## Ageing penalty of temperature fluctuations

A circuit ages under a temperature profile $T(t)$ of period $P$, with time average $T_0$ and variance $s^2$. The damage rate is quasi-static: at each instant it depends on the temperature at that instant alone,

$$r(T)=A\,e^{-E/kT}=A\,e^{-b/T},\qquad b=\frac{E}{k}>0 .$$

Here $T$ is the absolute temperature, $k$ is Boltzmann's constant, and $A$ and $E$ are constant. Angle brackets denote averages over one period. Write $T=T_0+\theta$, so that $\langle\theta\rangle=0$ and $\langle\theta^2\rangle=s^2$. The quantity sought is the damage factor

$$G=\frac{\langle r(T)\rangle}{r(T_0)},$$

the mean damage rate relative to that of a circuit held at $T_0$.

**Result.** For small fluctuations,

$$G=1+\frac{s^2}{2}\left[\left(\frac{E}{kT_0^2}\right)^2-\frac{2E}{kT_0^3}\right]+O(s^3).$$

The bracket equals $E(E-2kT_0)/(k^2T_0^4)$. To leading order, fluctuations therefore increase the damage when $E>2kT_0$ and reduce it when $0<E<2kT_0$.

"Small" has the following meaning. Set $\theta=s\xi$, where the shape $\xi$ has $\langle\xi\rangle=0$, $\langle\xi^2\rangle=1$ and $|\xi|\le M$. The shape is held fixed while $s\to0$, and all temperatures stay within an interval $[T_0-\delta,\,T_0+\delta]$ with $\delta<T_0$.

### From damage to lifetime

Damage adds up as $D(t)=\int_0^t r(T(t'))\,dt'$, and failure occurs when $D$ reaches a fixed value $D_c$. At constant $T_0$ the life is $t_0=D_c/r(T_0)$. Under the profile, define $t_*=D_c/\langle r\rangle=t_0/G$, and let $N$ be the integer part of $t_*/P$. Then

$$D(NP)=NP\langle r\rangle\le D_c<(N+1)P\langle r\rangle=D((N+1)P).$$

The failure time and $t_*$ thus lie in the same period and differ by less than $P$. When $t_*$ is a whole number of periods, the life is $t_0/G$ exactly. A factor $G>1$ then means a shorter life.

### First derivation: expansion of the rate in temperature

Differentiating the rate gives

$$r'(T)=\frac{b}{T^2}\,r(T),$$

and a second differentiation acts on both factors:

$$r''(T)=\left(\frac{b^2}{T^4}-\frac{2b}{T^3}\right)r(T).$$

Taylor's theorem about $T_0$ reads

$$\frac{r(T_0+\theta)}{r(T_0)}=1+\frac{b}{T_0^2}\,\theta+\frac12\left(\frac{b^2}{T_0^4}-\frac{2b}{T_0^3}\right)\theta^2+\rho(\theta),\qquad |\rho(\theta)|\le\frac{C}{6}|\theta|^3,$$

where $C$ is the maximum of $|r'''(T)|/r(T_0)$ on the interval. This maximum is finite because the interval excludes $T=0$.

Now average over a period. The linear term vanishes because $\langle\theta\rangle=0$, and the quadratic term contains $\langle\theta^2\rangle=s^2$. For the remainder, $|\xi|^3\le M\xi^2$ gives

$$|\langle\rho\rangle|\le\frac{C}{6}\,s^3\langle|\xi|^3\rangle\le\frac{CM}{6}\,s^3 .$$

Hence

$$G=1+\frac{s^2}{2}\left(\frac{b^2}{T_0^4}-\frac{2b}{T_0^3}\right)+O(s^3),$$

which is the stated result with $b=E/k$.

The second derivative also gives a statement that needs no small $s$. Since $r''>0$ for $T<b/2=E/2k$, the rate is strictly convex there. If the whole profile lies below $E/2k$ and $s>0$, Jensen's inequality gives $G>1$.

### Second derivation: cumulants of the reciprocal temperature

The Arrhenius exponent is linear in $1/T$. Define

$$u=\frac1T-\frac1{T_0},\qquad G=\langle e^{-bu}\rangle .$$

The damage factor is therefore a moment generating function of $u$. Let

$$K(\lambda)=\ln\langle e^{-\lambda u}\rangle,\qquad \langle f\rangle_\lambda=\frac{\langle f e^{-\lambda u}\rangle}{\langle e^{-\lambda u}\rangle}.$$

Successive differentiation gives

$$K'=-\langle u\rangle_\lambda,\qquad K''=\langle u^2\rangle_\lambda-\langle u\rangle_\lambda^2,\qquad K'''=-\big\langle(u-\langle u\rangle_\lambda)^3\big\rangle_\lambda .$$

With $K(0)=0$, expansion in $\lambda$ up to $\lambda=b$ yields

$$\ln G=-b\langle u\rangle+\frac{b^2}{2}\left(\langle u^2\rangle-\langle u\rangle^2\right)+\frac{b^3}{6}K'''(\lambda_1),\qquad 0<\lambda_1<b .$$

Because $u=-\theta/(T_0T)$, its magnitude is at most $sM/[T_0(T_0-\delta)]$. The weighted average $\langle u\rangle_\lambda$ obeys the same bound, so $K'''(\lambda_1)=O(s^3)$.

The first two moments remain. The algebraic identity

$$\frac1{T_0+\theta}=\frac1{T_0}-\frac{\theta}{T_0^2}+\frac{\theta^2}{T_0^2(T_0+\theta)}$$

and $\langle\theta\rangle=0$ give

$$\langle u\rangle=\left\langle\frac{\theta^2}{T_0^2(T_0+\theta)}\right\rangle=\frac{s^2}{T_0^3}+O(s^3).$$

Likewise,

$$\langle u^2\rangle=\left\langle\frac{\theta^2}{T_0^2(T_0+\theta)^2}\right\rangle=\frac{s^2}{T_0^4}+O(s^3),\qquad \langle u\rangle^2=O(s^4).$$

Substitution leads to

$$\ln G=\frac{b^2s^2}{2T_0^4}-\frac{bs^2}{T_0^3}+O(s^3).$$

Since $\ln G=O(s^2)$, exponentiation changes the expression by $O(s^4)$, and

$$G=1+\frac{s^2}{2}\left(\frac{b^2}{T_0^4}-\frac{2b}{T_0^3}\right)+O(s^3).$$

This route assigns a cause to each term. The spread of $1/T$ raises the mean damage. The mean of $1/T$ exceeds $1/T_0$, which lowers it. The two contributions cancel at $E=2kT_0$.

### An outdoor network chip

Take a mean temperature of 310 K, an rms variation of 6 K and an assumed activation energy of 0.4 eV. The ratio $E/kT_0$ is 15.0, above the threshold of 2. The spread term contributes +4.20 % and the shift term −0.561 %. The quadratic result is

$$G-1\simeq\frac{s^2}{2T_0^2}\,\frac{E}{kT_0}\left(\frac{E}{kT_0}-2\right),$$

which is 3.64 %. When $t_*$ is a whole number of periods, the quadratic result gives a life of 0.965 times the life at constant mean temperature.

The penalty can also be expressed as an equivalent constant temperature $T_0+\Delta$, defined by $r(T_0+\Delta)=\langle r\rangle$. To leading order $b\Delta/T_0^2=G-1$, so

$$\Delta=\frac{s^2}{T_0}\left(\frac{E}{2kT_0}-1\right)+O(s^3).$$

For this model chip the leading-order value of $\Delta$ is 0.753 K.

Three model profiles with the same mean and variance test the formula. Their damage factors follow from averaging the full exponential:

| Profile | $100(G-1)$ | $1/G$ |
|---|---:|---:|
| Sinusoid, $\xi=\sqrt2\sin\phi$ | 3.65 | 0.965 |
| Equal times at $\xi=\pm1$ | 3.65 | 0.965 |
| One quarter of the time at $\xi=\sqrt3$, the rest at $\xi=-1/\sqrt3$ | 3.96 | 0.962 |

The third profile has short hot intervals and a larger penalty than the other two. The next Taylor term explains the difference:

$$\frac{s^3\langle\xi^3\rangle}{6}\left(\frac{b^3}{T_0^6}-\frac{6b^2}{T_0^5}+\frac{6b}{T_0^4}\right).$$

It vanishes for the first two profiles, where $\langle\xi^3\rangle=0$. For the third, $\langle\xi^3\rangle=2/\sqrt3$, and the term adds 0.293 percentage points.

The damage penalty $100(G-1)$ is plotted against the rms variation $s$ for the quadratic result, the sinusoid and the third profile, with the mean temperature fixed at 310 K and the activation energy at 0.4 eV. The quadratic result follows the sinusoid closely at small $s$ and falls below it as $s$ grows. The profile with short hot intervals departs upward sooner and further; the vertical line marks the chip's 6 K.

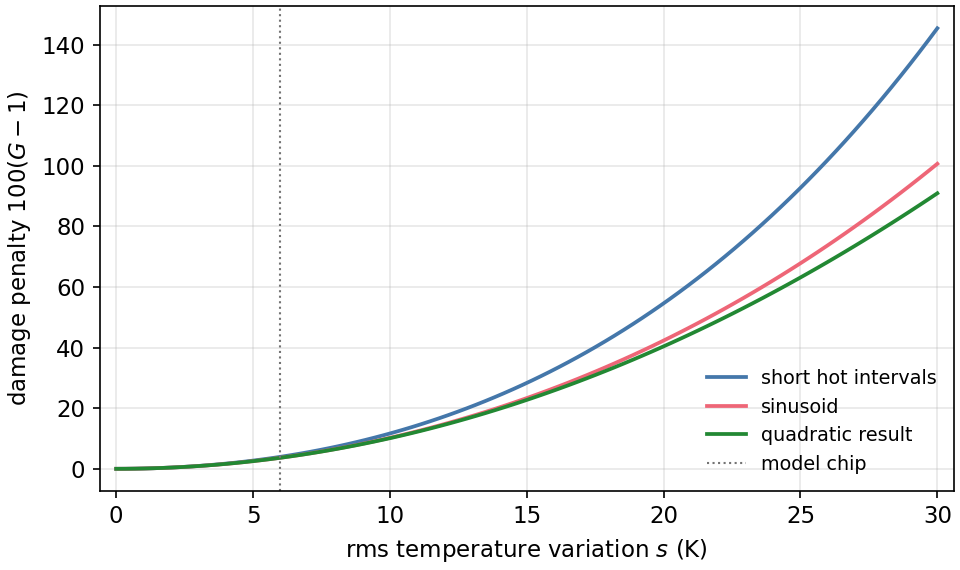

All three profiles lie below $E/2k$, which is 2320 K. By the convexity argument, each therefore has $G>1$ without any appeal to small $s$.

### What each route assumes

Both routes use additive damage, a rate set by the instantaneous temperature, and constant $A$ and $E$. Voltage and other stresses that enter $A$ are therefore held fixed. Both also use a bounded profile shape and temperatures bounded away from zero. The conversion to life further requires a periodic profile and a fixed damage threshold.

**The temperature expansion** requires a rate with a bounded third derivative on the interval. The Arrhenius law enters when the derivatives are evaluated. For another positive rate law with this smoothness, the same steps give $G=1+s^2r''(T_0)/[2r(T_0)]+O(s^3)$.

**The cumulant route** uses the Arrhenius law from the start, because it needs an exponent linear in $1/T$. It requires the mean and variance of $1/T$ to order $s^2$ and a third cumulant of order $s^3$. The bounded shape supplies all three, and no derivative of the rate with respect to temperature is taken.